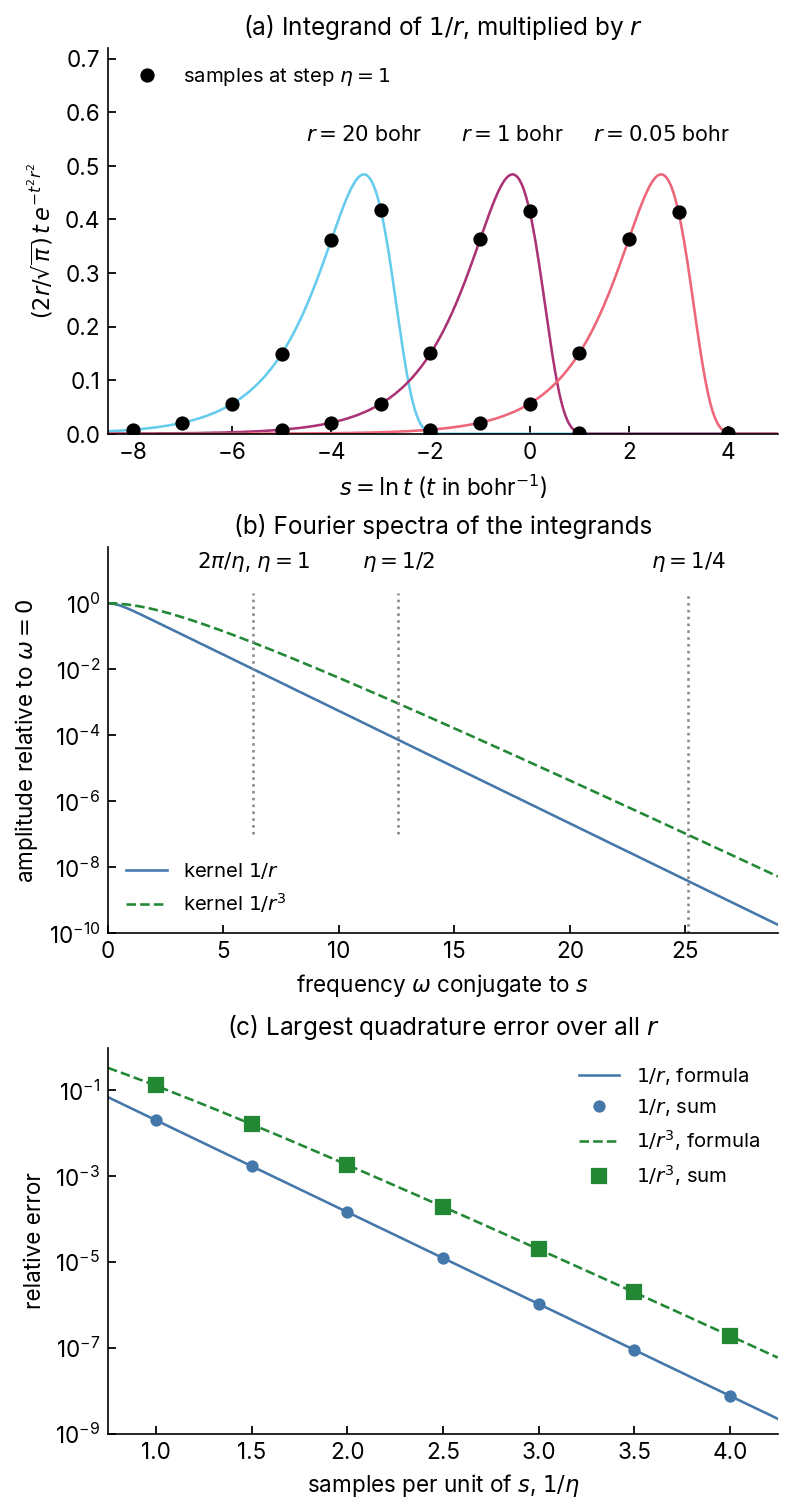

Codes that convolve charge densities with $1/r$ often replace the kernel by a sum of Gaussians, which separate in $x$, $y$ and $z$. How fine must the sum be? The answer can be derived for any power $1/r^p$ with $p>0$.

**Derivation.** Start from

$$\frac1{r^p}=\frac{2}{\Gamma(p/2)}\int_0^\infty t^{p-1}e^{-t^2r^2}\,dt .$$

Put $t=e^s$ and multiply by $r^p$. The integrand becomes $g_p(s+\ln r)$, with $g_p(x)=\frac{2}{\Gamma(p/2)}e^{px}e^{-e^{2x}}$. Changing the distance therefore only slides a fixed shape along $s$, as the three curves in (a) show for $p=1$.

Sample at spacing $\eta$, far enough in both directions. By Poisson summation, the relative error is the sum of the Fourier components of $g_p$ at $\omega=2\pi m/\eta$, $m\neq0$. Sliding the curve changes their phases, never their magnitudes

$$A_p(\omega)=\left|\frac{\Gamma\big((p+i\omega)/2\big)}{\Gamma(p/2)}\right| .$$

At the worst distance the terms $m=\pm1$ add in phase, so to leading order

$$\epsilon_p\approx 2A_p(2\pi/\eta).$$

For $p=1$, $A_1=1/\sqrt{\cosh(\pi\omega/2)}$, and hence $\epsilon_1\approx2\sqrt2\,e^{-\pi^2/(2\eta)}$. For $p=3$, the recursion of the gamma function multiplies this by $\sqrt{1+(2\pi/\eta)^2}$. ∎

**Test.** In (b), the blue line meets the $\eta=1$ marker near $10^{-2}$. Doubled, that is the first blue circle in (c), which comes from explicit summation. Repeat this at the $\eta=1/2$ marker and compare with the circle at $1/\eta=2$. That same marker also gives the $m=\pm2$ terms neglected at $\eta=1$: they lie about two decades lower.

The exponent predicts a fall of $\pi^2/(2\ln10)\approx2.14$ decades per unit of $1/\eta$, which can be checked between the first and last circles. The squares should lie above the circles by a factor of 6.4 at $1/\eta=1$ and 25 at $1/\eta=4$; follow the gap from left to right. The higher power costs an algebraic factor, while the exponential stays the same.

**A new case.** Take $1/r^2$, which is not drawn. Here $|\Gamma(1+iy)|^2=\pi y/\sinh\pi y$ with $y=\pi/\eta$ gives

$$\epsilon_2\approx2\pi\sqrt{2/\eta}\;e^{-\pi^2/(2\eta)} .$$

Suppose the tolerance is $10^{-5}$. At $1/\eta=3$ the formula gives $5.7\times10^{-6}$, so three samples per unit of $s$ suffice. Place this value in (c) between the circle and the square: at the same spacing, one of the two drawn kernels fails the tolerance.

Range is cheap by comparison. Going from a single distance to all distances between 0.05 and 20 bohr widens the required window by the separation of the outer peaks in (a), $\ln400\approx6$. At this spacing that means about 18 more Gaussians.